\section*{Oxygen lens of a two-state alloy and its oxide}

\textbf{Model.} An alloy A--B meets its monoxide (A,B)O and O$_2$ gas. Each metal site holds A or B, with energy $e_A$ or $e_B$. Each oxide unit holds one O and one cation, with energy $f_A$ or $f_B$. Sites are independent, the gas is ideal, and the $PV$ terms of the solids are omitted. Write $p=p_{\mathrm{O_2}}/p^\circ$ with $p^\circ=1$ bar, and $\mu_O=\tfrac12\mu_{\mathrm{O_2}}=\mu_O^\circ+\tfrac12 kT\ln p$.

\textbf{Solution.} The grand sums per site are
\begin{equation}
Z_m=\sum_{i=A,B}e^{(\mu_i-e_i)/kT},\qquad
Z_o=\sum_{i=A,B}e^{(\mu_i+\mu_O-f_i)/kT}.
\end{equation}
A phase of $N$ sites has $\Omega=-NkT\ln Z$. Since $N$ is free, a phase that is present has $Z=1$, and an absent one has $Z\le 1$. At coexistence $Z_m=Z_o=1$, so each term is a site fraction: $x_i$ in the alloy, $y_i$ in the oxide. Their ratio is
\begin{equation}
\frac{y_i}{x_i}=K_i\sqrt p,\qquad K_i=e^{-g_i/kT},\qquad g_i=f_i-e_i-\mu_O^\circ .
\label{ratio}
\end{equation}
Summing $y_i$, or $x_i$, to 1 gives the two boundaries:
\begin{equation}
p_m^{-1/2}=K_Ax_A+K_Bx_B,\qquad
p_o^{1/2}=\frac{y_A}{K_A}+\frac{y_B}{K_B}.
\label{lens}
\end{equation}
Dividing the two cases of \eqref{ratio} gives
\begin{equation}
\frac{y_B}{y_A}=\frac{K_B}{K_A}\,\frac{x_B}{x_A}.
\end{equation}

\textbf{Lens.} Fix the overall cation fractions $X_A,X_B$. The alloy alone is stable for $p<p_m(X)$, the oxide alone for $p>p_o(X)$, and both coexist between. The width follows from \eqref{lens}:
\begin{equation}
\sqrt{\frac{p_o(X)}{p_m(X)}}=1+X_AX_B\frac{(K_A-K_B)^2}{K_AK_B}.
\end{equation}
It closes at the pure ends, where $p=K_i^{-2}$.

\textbf{Numbers.} Take $T=1000$ K and assumed values $g_A=-1.9$ eV, $g_B=-1.6$ eV per O atom. Then $K_A/K_B=32.5$. For $X_B=0.5$:

\begin{center}
\begin{tabular}{lcc}
boundary & $\log_{10}p$ & coexisting phase\\ \hline
first oxide & $-18.58$ & oxide, $y_B=0.0298$\\
last alloy & $-16.70$ & alloy, $x_B=0.970$
\end{tabular}
\end{center}

The first oxide is enriched in A, the last alloy in B.

Summing $y_i$, or $x_i$, to 1 gave the two boundaries \eqref{lens}, which are plotted here against $X_B$ at $T=1000$ K with $g_A=-1.9$ eV and $g_B=-1.6$ eV. The alloy alone is stable below the lens and the oxide alone above it; the boundaries meet at the pure ends. Inside the lens, a horizontal line at the given $p$ meets the lower curve at the alloy's $x_B$ and the upper curve at the oxide's smaller $y_B$.

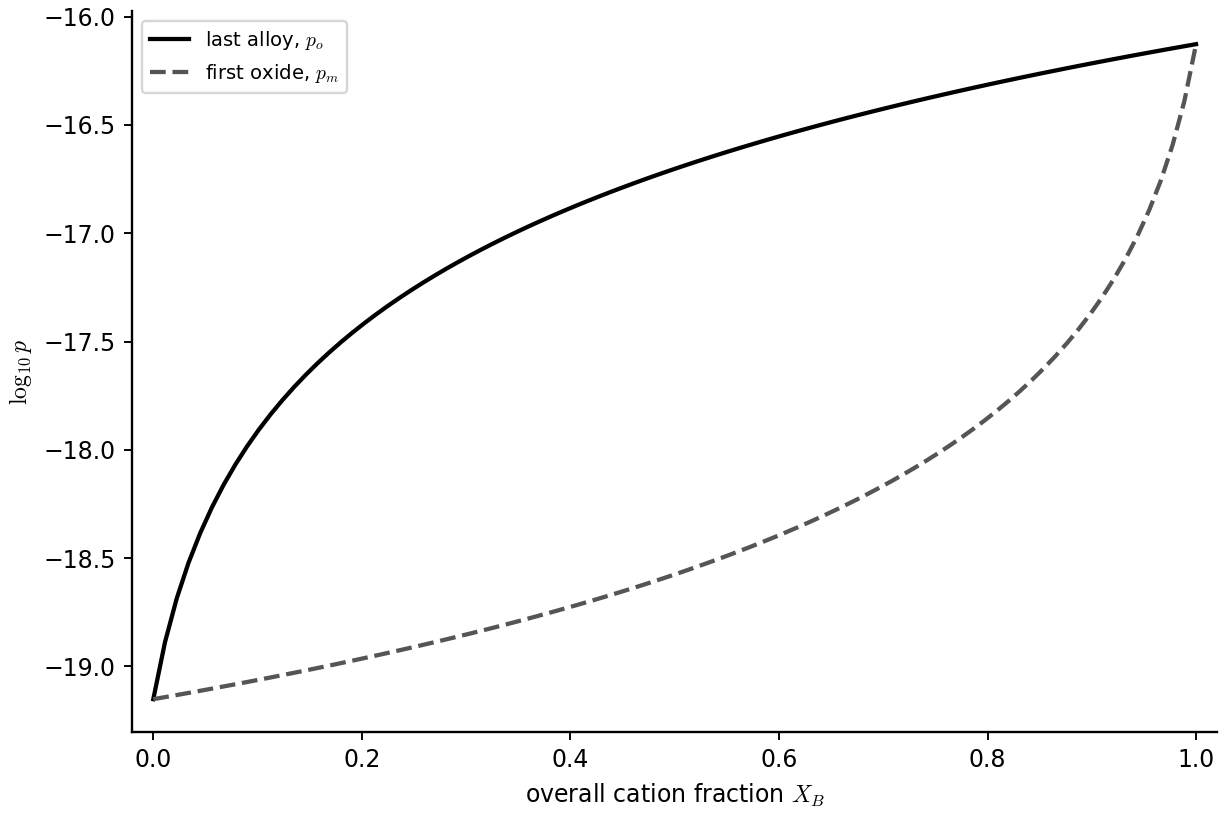

\textbf{Immiscible oxides.} Replace the mixed oxide unit by two separate one-state units, AO and BO. With alloy activities $a_i=e^{(\mu_i-e_i)/kT}$, relative to pure metal $i$,
\begin{equation}
Z_{iO}=K_ia_i\sqrt p .
\end{equation}
At fixed alloy composition, the oxide with the larger $K_ia_i$ reaches $Z=1$ at the lower pressure, $p=(K_ia_i)^{-2}$. The stable scale therefore switches at
\begin{equation}
\frac{a_B}{a_A}=\frac{K_A}{K_B}.
\end{equation}
Below this ratio AO coexists with the alloy while $Z_{BO}<1$: A oxidises selectively. Above it, B does.

In the two-state alloy $a_i=x_i$, so the switch lies at
\begin{equation}
x_B^*=\frac{K_A}{K_A+K_B}=0.970.
\end{equation}
There $K_Ax_A=K_Bx_B$. The sum in \eqref{lens} is twice either term, so the separate oxides need 4 times the oxygen pressure at which the mixed oxide appears.

\textbf{Comparison with the general statement.} For $i+\tfrac12\mathrm{O_2}\rightleftharpoons i\mathrm{O}$, mass action reads
\begin{equation}
K_i=\frac{a_{iO}}{a_i\sqrt p}.
\end{equation}
Ideal solutions have $a_i=x_i$ and $a_{iO}=y_i$, which reproduces \eqref{ratio} and hence the lens. Pure immiscible oxides have $a_{iO}=1$, which reproduces the switch, also for a non-ideal alloy. In the model, $g_i$ is the standard reaction free energy, because the pure solids have chemical potentials $e_i$ and $f_i$.